# Mixed potential and rate of displacement under Tafel control

A nickel surface in a gold cyanide solution dissolves and supplies the electrons that deposit gold. With no external circuit, the two partial currents must balance. This balance fixes both the electrode potential and the displacement rate. For equal anodic and cathodic areas and Tafel kinetics,

$$\ln i=\frac{E_c-E_a+b_a\ln i_{0a}+b_c\ln i_{0c}}{b_a+b_c},\qquad E_m=E_a+b_a\ln\frac{i}{i_{0a}} .$$

The derivation below starts from the electrode kinetics. It then shows how the result responds to a change in solution or area, and what the neglected reverse reactions do to it.

## 1. Reactions, conventions and premises

The half-reactions are

$$\mathrm{Ni\rightarrow Ni^{2+}+2e^-},\qquad \mathrm{Au(CN)_2^-+e^-\rightarrow Au+2\,CN^-} .$$

Doubling the second and adding the first cancels the electrons:

$$\mathrm{Ni+2\,Au(CN)_2^-\rightarrow Ni^{2+}+2\,Au+4\,CN^-} .$$

| Symbol | Meaning |
|---|---|
| $E$ | potential of the metal against a fixed reference electrode |
| $E_a,\ E_c$ | reversible potentials of the nickel and gold half-reactions at the surface composition |
| $i_a,\ i_c$ | magnitudes of the anodic and cathodic partial current densities |
| $i_{0a},\ i_{0c}$ | exchange current densities |
| $b_a,\ b_c$ | Tafel slopes per e-fold, both positive |
| $E_m,\ i$ | mixed potential and displacement current density |

A slope per e-fold is the potential change that multiplies a partial current by $e$. The slope per decade is therefore $b\ln 10$.

The premises are:

1. The metal is at one potential, and the solution has no ohmic potential difference between anodic and cathodic sites.
2. No external current flows, and the surface charge is steady.
3. Nickel dissolution and gold deposition are the only electrode reactions in the model.
4. The composition at the surface is fixed while the balance is evaluated.
5. Each half-reaction follows the Butler–Volmer law stated next, with its reverse term dropped for Tafel control.
6. The anodic and cathodic areas are equal, until Section 6 relaxes this premise.

## 2. From Butler–Volmer to Tafel

Define the overpotentials so that each is positive when its reaction runs in the direction written above:

$$\eta_a=E-E_a,\qquad \eta_c=E_c-E .$$

Let $\alpha_a$ and $\alpha_c$ be the transfer coefficients of the forward reactions, with $0<\alpha_a<2$ and $0<\alpha_c<1$. The assumed rate laws are

$$i_a=i_{0a}\left[e^{\alpha_aF\eta_a/RT}-e^{-(2-\alpha_a)F\eta_a/RT}\right],$$

$$i_c=i_{0c}\left[e^{\alpha_cF\eta_c/RT}-e^{-(1-\alpha_c)F\eta_c/RT}\right].$$

In each law the forward and reverse coefficients add up to the number of electrons in the half-reaction, 2 for nickel and 1 for gold. Define the slopes

$$b_a=\frac{RT}{\alpha_aF},\qquad b_c=\frac{RT}{\alpha_cF},$$

and take the forward exponential out of each bracket:

$$i_a=i_{0a}e^{\eta_a/b_a}(1-r_a),\qquad r_a=e^{-2F\eta_a/RT},$$

$$i_c=i_{0c}e^{\eta_c/b_c}(1-r_c),\qquad r_c=e^{-F\eta_c/RT}.$$

Here $r_a$ and $r_c$ are the ratios of reverse to forward rate. Tafel control means setting $r_a=r_c=0$ in the rate laws. This leaves

$$i_a=i_{0a}e^{(E-E_a)/b_a},\qquad i_c=i_{0c}e^{(E_c-E)/b_c}. \tag{1}$$

## 3. The current balance and its solution

Let the anodic and cathodic areas be $A_a$ and $A_c$. Dissolution releases electrons at the rate $A_ai_a/e$, and deposition consumes them at the rate $A_ci_c/e$, where $e$ in these two expressions is the elementary charge. With no external current and no charge accumulation,

$$A_ai_a=A_ci_c .$$

For equal areas, the areas cancel. The common value of the two densities is the displacement current density:

$$i_a(E_m)=i_c(E_m)=i. \tag{2}$$

**One solution exists.** By (1), $i_a$ increases strictly with $E$ and $i_c$ decreases strictly. Their difference is continuous. It tends to $-\infty$ as $E\to-\infty$ and to $+\infty$ as $E\to+\infty$. It therefore crosses zero once.

**Solving for the current.** Take the logarithm of each law in (1) at $E=E_m$ and solve for the potential:

$$E_m=E_a+b_a\ln\frac{i}{i_{0a}},\qquad E_m=E_c-b_c\ln\frac{i}{i_{0c}}. \tag{3}$$

The two right-hand sides are equal. Expand the logarithms, with all current densities expressed as numbers in one common unit:

$$E_a+b_a\ln i-b_a\ln i_{0a}=E_c-b_c\ln i+b_c\ln i_{0c}.$$

Collect the terms in $\ln i$ on the left:

$$(b_a+b_c)\ln i=E_c-E_a+b_a\ln i_{0a}+b_c\ln i_{0c}.$$

Division by $b_a+b_c$ gives the result:

$$\boxed{\ln i=\frac{E_c-E_a+b_a\ln i_{0a}+b_c\ln i_{0c}}{b_a+b_c}} \tag{4}$$

The choice of unit drops out. If every current density is divided by the same constant $k$, the left side of the line before (4) changes by $-(b_a+b_c)\ln k$, and the right side changes by the same amount. Subtracting $\ln i_{0a}$ from (4) gives a form in which each logarithm has a dimensionless argument:

$$\ln\frac{i}{i_{0a}}=\frac{E_c-E_a+b_c\ln(i_{0c}/i_{0a})}{b_a+b_c}. \tag{5}$$

**Solving for the potential.** Insert (5) into the first equation of (3) and use the common denominator:

$$E_m=\frac{b_cE_a+b_aE_c+b_ab_c\ln(i_{0c}/i_{0a})}{b_a+b_c}. \tag{6}$$

For equal exchange current densities, $E_m$ is a weighted mean of the reversible potentials. The weight of $E_c$ is $b_a/(b_a+b_c)$, so a steep anodic slope moves the mixed potential towards the gold potential.

## 4. When both reactions run forward

Write $\Delta E=E_c-E_a$. Multiplying (5) by $b_a$ gives the anodic overpotential at $E_m$. Since $\eta_a+\eta_c=\Delta E$, subtraction gives the cathodic one:

$$\eta_a=\frac{b_a\left[\Delta E+b_c\ln(i_{0c}/i_{0a})\right]}{b_a+b_c},\qquad
\eta_c=\frac{b_c\left[\Delta E+b_a\ln(i_{0a}/i_{0c})\right]}{b_a+b_c}.$$

Both overpotentials are positive if and only if

$$\Delta E>b_c\ln\frac{i_{0a}}{i_{0c}}\quad\text{and}\quad \Delta E>b_a\ln\frac{i_{0c}}{i_{0a}} .$$

When the exchange current densities differ, one of these bounds is positive. The condition $\Delta E>0$ is then necessary but not sufficient for the Tafel solution to describe two forward reactions. Check both inequalities before using (4).

## 5. How the result responds to a faster half-reaction

Use the abbreviations

$$w_a=\frac{b_a}{b_a+b_c},\qquad w_c=\frac{b_c}{b_a+b_c},\qquad b_\parallel=\frac{b_ab_c}{b_a+b_c},$$

so that $w_a+w_c=1$. Suppose that a change multiplies the anodic partial current at each fixed potential by $\mu$, and the cathodic one by $\lambda$. In (1) this is the replacement $i_{0a}\to\mu i_{0a}$ and $i_{0c}\to\lambda i_{0c}$ at unchanged $E_a$ and $E_c$. Equation (4) gains $w_a\ln\mu+w_c\ln\lambda$, and (6) gains $b_\parallel\ln(\lambda/\mu)$. Hence

$$i\to i\,\mu^{w_a}\lambda^{w_c},\qquad E_m\to E_m+b_\parallel\ln\frac{\lambda}{\mu}. \tag{7}$$

A faster cathodic reaction raises both the rate and the potential. A faster anodic reaction raises the rate and lowers the potential. The exponent $w_c$ is below 1 because the potential shift slows the accelerated reaction and speeds up its partner.

**Gold concentration.** Let the forward gold current at fixed potential be proportional to the concentration of $\mathrm{Au(CN)_2^-}$, and multiply this concentration by $\lambda$. Equation (7) with $\mu=1$ gives $i\to i\lambda^{w_c}$.

The same answer must follow if the change of $E_c$ is written out. At fixed cyanide activity and fixed activity coefficients, the Nernst equation gives

$$E_c\to E_c+\frac{RT}{F}\ln\lambda .$$

This multiplies $e^{E_c/b_c}$ by $\lambda^{\alpha_c}$. The forward current contains the product $i_{0c}e^{E_c/b_c}$, which must grow by the factor $\lambda$. The exchange current density therefore grows by $\lambda^{1-\alpha_c}$. Changing $E_c$ while holding $i_{0c}$ fixed would miss this second factor.

**Reversible potentials alone.** If $E_c$ changes while the slopes, $E_a$ and both exchange current densities stay fixed, differentiation of (4) gives

$$\frac{\partial\ln i}{\partial E_c}=\frac{1}{b_a+b_c}.$$

The sum of the slopes is thus the extra driving voltage that multiplies the displacement rate by $e$.

## 6. Unequal areas during gold coverage

Now let nickel dissolve on an exposed fraction $\theta$ of the surface, and let gold deposit on the remaining fraction $1-\theta$. The local rate laws (1) are kept. Define $j$ as the displacement current divided by the total area. The balance is

$$j=\theta\,i_{0a}e^{(E-E_a)/b_a}=(1-\theta)\,i_{0c}e^{(E_c-E)/b_c}.$$

This is the earlier balance with $\mu=\theta$ and $\lambda=1-\theta$. Equation (7) gives

$$j=i\,\theta^{w_a}(1-\theta)^{w_c},\qquad E_m(\theta)=E_m+b_\parallel\ln\frac{1-\theta}{\theta}, \tag{8}$$

where $i$ and $E_m$ without an argument are the equal-area values from (4) and (6).

At $\theta=1/2$ the areas are equal. The potential is $E_m$ and the local current density on each half is $i$, while $j=i/2$ because each reaction occupies half of the total area. If both reactions instead take place across the whole surface, their areas are also equal and the current per total area is $i$. State which area is meant when quoting a rate.

To find the coverage with the largest rate, differentiate the logarithm of (8):

$$\frac{d\ln j}{d\theta}=\frac{w_a}{\theta}-\frac{w_c}{1-\theta}.$$

This vanishes at $\theta=w_a$. The second derivative, $-w_a/\theta^2-w_c/(1-\theta)^2$, is negative, so the point is the maximum. As gold covers more of the nickel beyond this point, $j$ falls and the mixed potential rises.

## 7. What the reverse reactions change

Restore the factors $1-r_a$ and $1-r_c$, and take $E_c>E_a$. The full anodic law is zero at $E_a$ and increases with $E$. The full cathodic law is zero at $E_c$ and decreases with $E$. They therefore meet at one potential $E^*$ between $E_a$ and $E_c$, where both overpotentials are positive and both reverse ratios lie between 0 and 1.

At that point, the balance has the Tafel form with $\mu=1-r_a^*$ and $\lambda=1-r_c^*$, where the stars mark values at $E^*$. Equation (7) then gives the identity

$$i^*=i\,(1-r_a^*)^{w_a}(1-r_c^*)^{w_c}. \tag{9}$$

Both factors are below 1, so the Tafel formula overestimates the rate of the full Butler–Volmer model. Equation (9) measures the overestimate once $E^*$ has been found numerically.

## 8. From current to mass

Each elementary charge $e$ deposits one gold atom and removes half a nickel atom. With atomic masses $m_{\mathrm{Au}}$ and $m_{\mathrm{Ni}}$, the mass gain per area and time is

$$\dot m=\frac{i}{e}\left(m_{\mathrm{Au}}-\frac{m_{\mathrm{Ni}}}{2}\right). \tag{10}$$

The first term is the deposited gold. A balance that weighs the whole part registers the difference.

## 9. Illustration: gold cyanide on electroless nickel at 85 °C

Treat the electroless nickel as a model surface that dissolves as divalent nickel, with both reactions taking place across its whole area. The kinetic parameters below are assumed, so the resulting rates and potentials belong to this model.

| Quantity | Assumed value |
|---|---|
| $E_a$ | −0.65 V |
| $E_c$ | −0.15 V |
| $i_{0a}$ | 0.002 mA/cm² |
| $i_{0c}$ | 0.005 mA/cm² |
| $\alpha_a$ | 0.4 |
| $\alpha_c$ | 0.5 |

Both potentials refer to the same reference electrode.

**Slopes.** At $T=$ (85 + 273.15) K = 358.15 K, the slopes per e-fold are $b_a=$ 77.2 mV and $b_c=$ 61.7 mV. Per decade they are 178 mV and 142 mV.

**Rate and potential.** The driving voltage is $\Delta E=$ 0.500 V. Equation (5) gives $\ln(i/i_{0a})=$ 4.01, and therefore

$i=$ 0.110 mA/cm².

The first equation of (3) gives

$E_m=$ −0.341 V.

The overpotentials are $\eta_a=$ 0.309 V and $\eta_c=$ 0.191 V. Both are positive, as Section 4 requires, and they add up to $\Delta E$.

The current balance (2) is met where the two partial current densities are equal. The figure shows both Tafel laws (1) against the electrode potential, with the tabulated parameters and the temperature of 85 °C held fixed. The rising nickel line and the falling gold line cross once, at $E_m=$ −0.341 V and $i=$ 0.110 mA/cm².

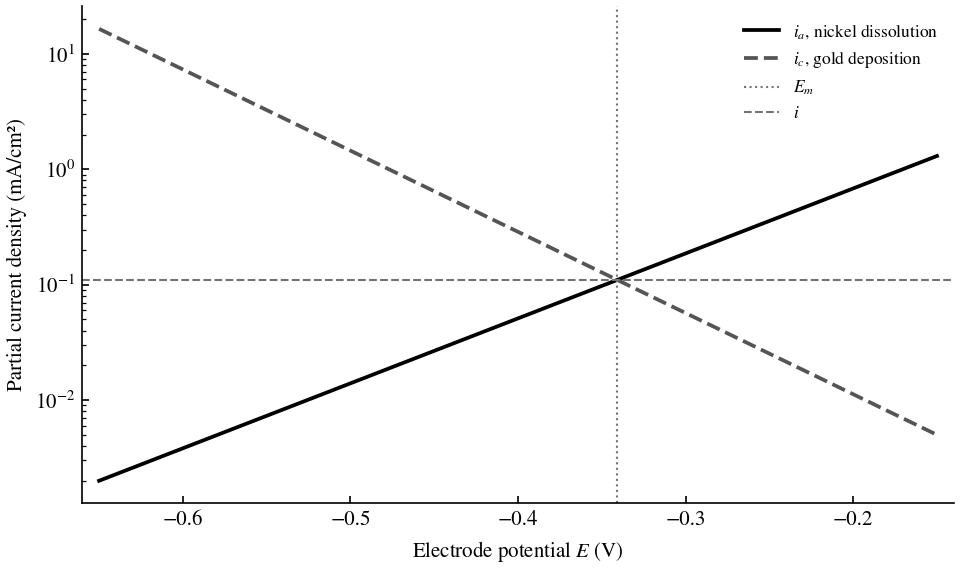

**Reverse reactions.** Solving the full Butler–Volmer balance numerically gives $i^*=$ 0.1099 mA/cm², compared with 0.1100 mA/cm² from the Tafel formula. The Tafel rate is too high by 0.092 percent. The larger reverse ratio is that of gold, $r_c^*=$ 0.0021.

**Mass.** The given atomic masses are 196.97 amu for gold and 58.693 amu for nickel. Gold deposits at 2.25 mg/(m² s). After subtraction of the dissolved nickel, equation (10) gives a net gain of 1.91 mg/(m² s).

**Doubled gold concentration.** With the first-order forward rate of Section 5, doubling the concentration multiplies the displacement rate by 1.36. The mixed potential rises by 23.8 mV.

**Partial coverage.** Now place the reactions on separate areas, with an assumed exposed nickel fraction $\theta=$ 0.2. Equation (8) gives $j=$ 0.0407 mA/cm² of total area and a mixed potential of −0.293 V. The largest rate in this side-by-side arrangement occurs at $\theta=$ 0.556, where $j=$ 0.0553 mA/cm².